# Rigidity threshold of a network with terminal atoms

## 1. Premises and notation

A covalent network has $N$ atoms in three dimensions. The coordination $r\ge 1$ of an atom is its number of bonds. An atom with $r=1$ is **terminal**. With $x_r$ the fraction of atoms of coordination $r$,

$$\sum_r x_r=1,\qquad \bar r=\sum_r r\,x_r .$$

Convention: terminal atoms are included in $N$ and in the mean coordination $\bar r$, and a bond to a terminal atom counts in the coordination of its host.

- **P1.** The network is connected, has free boundaries and has $N>2$. Each bond joins two atoms.
- **P2.** The reference configuration is unstressed. Displacements are small and the energy is taken to second order in them.
- **P3.** Each bond resists a change of its length.
- **P4.** Each atom resists any change in the shape of its *star*, the set of unit vectors along its bonds. A rigid rotation of the star costs no energy. For $r\ge2$ the bonds of a star do not all lie on one line.
- **P5.** There are no other forces: no torsional stiffness about bonds and no interaction between non-bonded atoms beyond P4.

A further premise, on the independence of the constraints, enters in Section 4.

## 2. Floppy modes and self-stresses

Collect the atomic displacements in a vector $q$ with $3N$ components. By P2–P5 the energy is a sum of squares,

$$U=\frac12\sum_{a=1}^{K}k_a e_a^2,\qquad e=Cq,\qquad k_a>0 .$$

Each $e_a$ is one stretching or bending coordinate, called a **constraint**. The matrix $C$ has $K$ rows and $3N$ columns.

Since all $k_a$ are positive, $U=0$ if and only if $Cq=0$. By the rank–nullity theorem these displacements span a space of dimension $3N-\operatorname{rank}C$. Six of them are translations and rotations of the whole network, which is not collinear by P1 and P4. The rest are **floppy modes**, in number

$$M=3N-6-\operatorname{rank}C .$$

Let $t_a$ be a tension or torque conjugate to $e_a$. By virtual work the forces on the atoms are $-C^{\mathsf T}t$. A nonzero $t$ with $C^{\mathsf T}t=0$ loads the constraints and leaves each atom in balance; it is a **state of self-stress**. The number of independent such states, equal to the number of redundant constraints, is

$$S=K-\operatorname{rank}C ,$$

because $C$ and $C^{\mathsf T}$ have the same rank. Subtraction eliminates the rank and gives the Maxwell–Calladine relation

$$M-S=3N-6-K. \tag{1}$$

The network is **isostatic** if $M=S=0$: it is rigid and has no redundant constraint. By (1) this requires $K=3N-6$. The stiffnesses $k_a$ do not enter.

## 3. Counting the constraints

Take a bond of length $\ell$ and unit vector $\mathbf u$. Let $\boldsymbol\Delta$ be the displacement of its far end relative to its near end. Expanding the length and direction of $\ell\mathbf u+\boldsymbol\Delta$ to first order gives

$$\delta\ell=\mathbf u\cdot\boldsymbol\Delta,\qquad \delta\mathbf u=\frac{\boldsymbol\Delta-\mathbf u\,(\mathbf u\cdot\boldsymbol\Delta)}{\ell}.$$

**Stretching.** By P3 each bond supplies one constraint, $\delta\ell$. A bond is shared by two atoms, so an atom of coordination $r$ is assigned $r/2$.

**Bending.** Each $\delta\mathbf u$ is perpendicular to its bond and has two components. The changes of a star $\mathbf u_1,\dots,\mathbf u_r$ therefore form a space of dimension $2r$. Rigid rotations by a small angle vector $\boldsymbol\omega$ form the subspace $\delta\mathbf u_j=\boldsymbol\omega\times\mathbf u_j$. To find its dimension, write

$$\sum_{j=1}^r|\boldsymbol\omega\times\mathbf u_j|^2=\boldsymbol\omega^{\mathsf T}G\,\boldsymbol\omega,\qquad G=\sum_{j=1}^r\left(\mathbb 1-\mathbf u_j\mathbf u_j^{\mathsf T}\right).$$

The rotations that leave the star unmoved are the kernel of $G$, so the subspace has dimension $\operatorname{rank}G$. The sum vanishes if and only if $\boldsymbol\omega$ is parallel to each $\mathbf u_j$. There are two cases.

- For $r\ge2$ the bonds are not collinear, no nonzero $\boldsymbol\omega$ qualifies, and $\operatorname{rank}G=3$.
- For $r=1$ a rotation about the bond leaves the star unmoved, and $\operatorname{rank}G=2$.

By P4 the bending energy vanishes on the rotations and is positive on their complement. Diagonalising it there gives $b_r=2r-\operatorname{rank}G$ squares with positive coefficients:

$$b_r=2r-3+\delta_{r1}, \tag{2}$$

where $\delta_{r1}$ is the Kronecker delta. Thus $b_1=0$, $b_2=1$, $b_3=3$ and $b_4=5$. The expression $2r-3$ alone would assign $-1$ constraints to a terminal atom; the delta restores zero. The angles between a terminal bond and the other bonds of its host are counted at the host.

**Planar threefold atoms.** For three coplanar bonds at equal angles, the angles sum to $2\pi$. Small tilts $w_j$ of the bonds out of the plane leave the angles unchanged to first order. The angles then supply two independent constraints. The third is $w_1+w_2+w_3$, which measures pyramidal distortion. It vanishes for a rigid rotation, since $\sum_j\mathbf u_j=0$ implies $\sum_j\boldsymbol\omega\times\mathbf u_j=0$. For such an atom P4, and with it $b_3=3$, includes a stiffness against out-of-plane bending.

## 4. The threshold

Add the stretching and bending constraints over all atoms. The number per atom is

$$n=\frac KN=\sum_r x_r\left(\frac r2+2r-3+\delta_{r1}\right)=\frac52\,\bar r-3+x_1 . \tag{3}$$

Define the excess of coordinates over constraints per atom,

$$f=3-n=6-\frac52\,\bar r-x_1 . \tag{4}$$

Equation (1) becomes

$$\frac{M-S}{N}=f-\frac6N . \tag{5}$$

Setting $M=S=0$ and solving for $\bar r$ gives

$$\bar r=\frac{12}{5}-\frac25\,x_1-\frac{12}{5N}.$$

For $N\to\infty$ at fixed composition the last term tends to zero. A large isostatic network obeying P1–P5 therefore has the mean coordination

$$\boxed{\,r_c=\frac{12}{5}-\frac25\,x_1\,} \tag{6}$$

In decimals, $r_c$ = 2.4 − 0.4 $x_1$. Without terminal atoms the threshold is $12/5$.

Combining (4) and (6) gives $f=\tfrac52(r_c-\bar r)$. Since $M$ and $S$ are non-negative, (5) has two consequences for large $N$.

- If $\bar r<r_c$, then $M/N\ge f>0$: the network has floppy modes.
- If $\bar r>r_c$, then $S/N\ge -f>0$: the network has redundant constraints.

At $\bar r=r_c$ the count gives $(M-S)/N\to0$, which permits floppy modes and self-stresses in equal number. To separate them, add one premise.

- **P6.** The constraints are as independent as their number permits: $\operatorname{rank}C=\min(K,\,3N-6)$.

Inserting this rank in the definitions of $M$ and $S$ gives, for large $N$,

$$\frac MN=\max(f,0),\qquad \frac SN=\max(-f,0). \tag{7}$$

Under P1–P5, equation (6) is a necessary condition for a large network to be isostatic. With P6 it is also the boundary between floppy and rigid networks, at which both $M/N$ and $S/N$ vanish.

## 5. The skeleton

Remove the terminal atoms and their bonds, and call the remainder the **skeleton**. By P1 no two terminal atoms are bonded to each other, since such a pair would be disconnected from the rest. The removal therefore takes away $Nx_1$ atoms and $Nx_1$ bonds. It leaves $N(1-x_1)$ atoms and $N(\bar r/2-x_1)$ bonds, with mean coordination

$$r'=\frac{\bar r-2x_1}{1-x_1}. \tag{8}$$

Substituting $\bar r=(1-x_1)\,r'+2x_1$ in (4) gives

$$f=(1-x_1)\left(6-\frac52\,r'\right). \tag{9}$$

The condition $\bar r=r_c$ is thus equivalent to $r'=12/5$, whatever the value of $x_1$. Three local operations show how terminal atoms act on the count.

**Adding a terminal atom to a host with $r\ge2$.** This adds three coordinates, one stretching constraint and $b_{r+1}-b_r=2$ bending constraints. The difference $3N-K$ is unchanged.

**Adding a terminal atom to a host with $r=1$.** This adds three coordinates, one stretching constraint and $b_2-b_1=1$ bending constraint, so $3N-K$ rises by one. The associated motion is a rotation of the end group about the bond that ties it to the skeleton. It changes no bond length and no star shape, and by P5 it is a floppy mode. In an isostatic network, each skeleton atom that is bonded to the rest of the skeleton must therefore have at least two skeleton bonds.

**Cutting a skeleton bond and capping both ends.** Suppose the network stays connected and P4 still holds. The two new terminal atoms add six coordinates. One bond is replaced by two, which adds one stretching constraint. The hosts keep their coordination, so the number of bending constraints is unchanged. Hence $3N-K$ rises by five, or $5/2$ per terminal atom. Capping lowers $r_c$, but it lowers $\bar r$ by more and moves the network toward the floppy side.

## 6. Illustration: a model of hydrogenated amorphous boron nitride

Take a large model network obeying P1–P6. Hydrogen is assumed to be terminal, with atomic fraction $x_1$. Each boron or nitrogen atom is assumed to be threefold or fourfold coordinated, bonds to hydrogen included. The fourfold share of these atoms is assumed to be $s$ = 0.2, independent of hydrogen content. The results below belong to this model.

The count depends on coordination and not on the element, so boron and nitrogen enter alike:

$$\bar r=x_1+(1-x_1)(3+s).$$

Equation (4) becomes

$$f=\frac52\,x_1-\frac{3+5s}{2}\,(1-x_1).$$

This increases with $x_1$ and vanishes at the hydrogen fraction

$$x_{1c}=\frac{3+5s}{8+5s}. \tag{10}$$

Consider a film with the given hydrogen fraction $x_1$ = 0.30.

| Atom | Fraction $x_r$ | Stretching $r/2$ | Bending $b_r$ | Contribution to $n$ |
|---|---|---|---|---|
| Hydrogen | 0.30 | 1/2 | 0 | 0.15 |
| Threefold boron or nitrogen | 0.56 | 3/2 | 3 | 2.52 |
| Fourfold boron or nitrogen | 0.14 | 2 | 5 | 0.98 |

The contributions add to $n$ = 3.65 constraints per atom, against three coordinates. The mean coordination is $\bar r$ = 2.54, above the threshold $r_c$ = 2.28 that (6) gives for this hydrogen fraction. The skeleton has $r'$ = 2.77, above $12/5$. By (7) the model film is rigid, with 0.65 redundant constraints per atom.

Each cut and capped bond removes five from this excess. Reaching the threshold takes 0.13 cuts per atom of the original film, which is 13.4 % of its skeleton bonds. The resulting composition is that of (10): the model network is isostatic at a hydrogen fraction $x_{1c}$ = 0.444, where $\bar r=r_c$ = 2.22.

The plot below shows the mean coordination $\bar r$ of the model and the threshold $r_c$ of (6) against the hydrogen fraction, at fixed $s$ = 0.2. Both fall as hydrogen is added, but $\bar r$ falls faster and crosses $r_c$ at $x_{1c}$ = 0.444, with the rigid networks to the left and the floppy ones to the right. Where $\bar r$ passes $12/5$, the threshold without terminal atoms, the network still has redundant constraints.

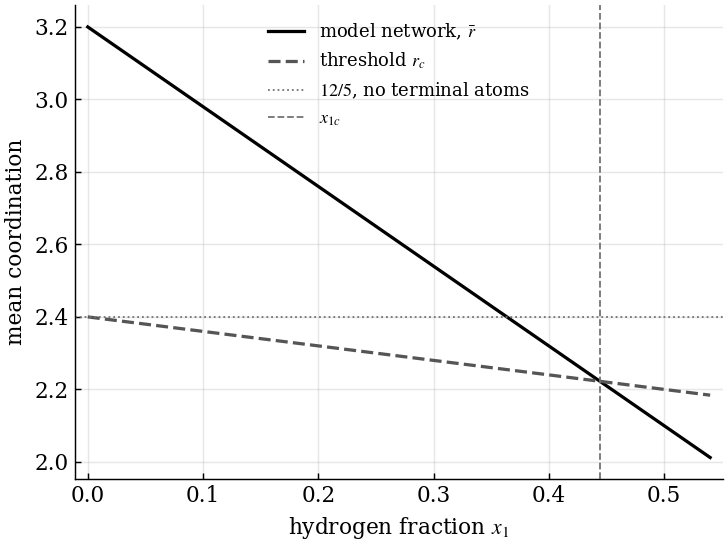

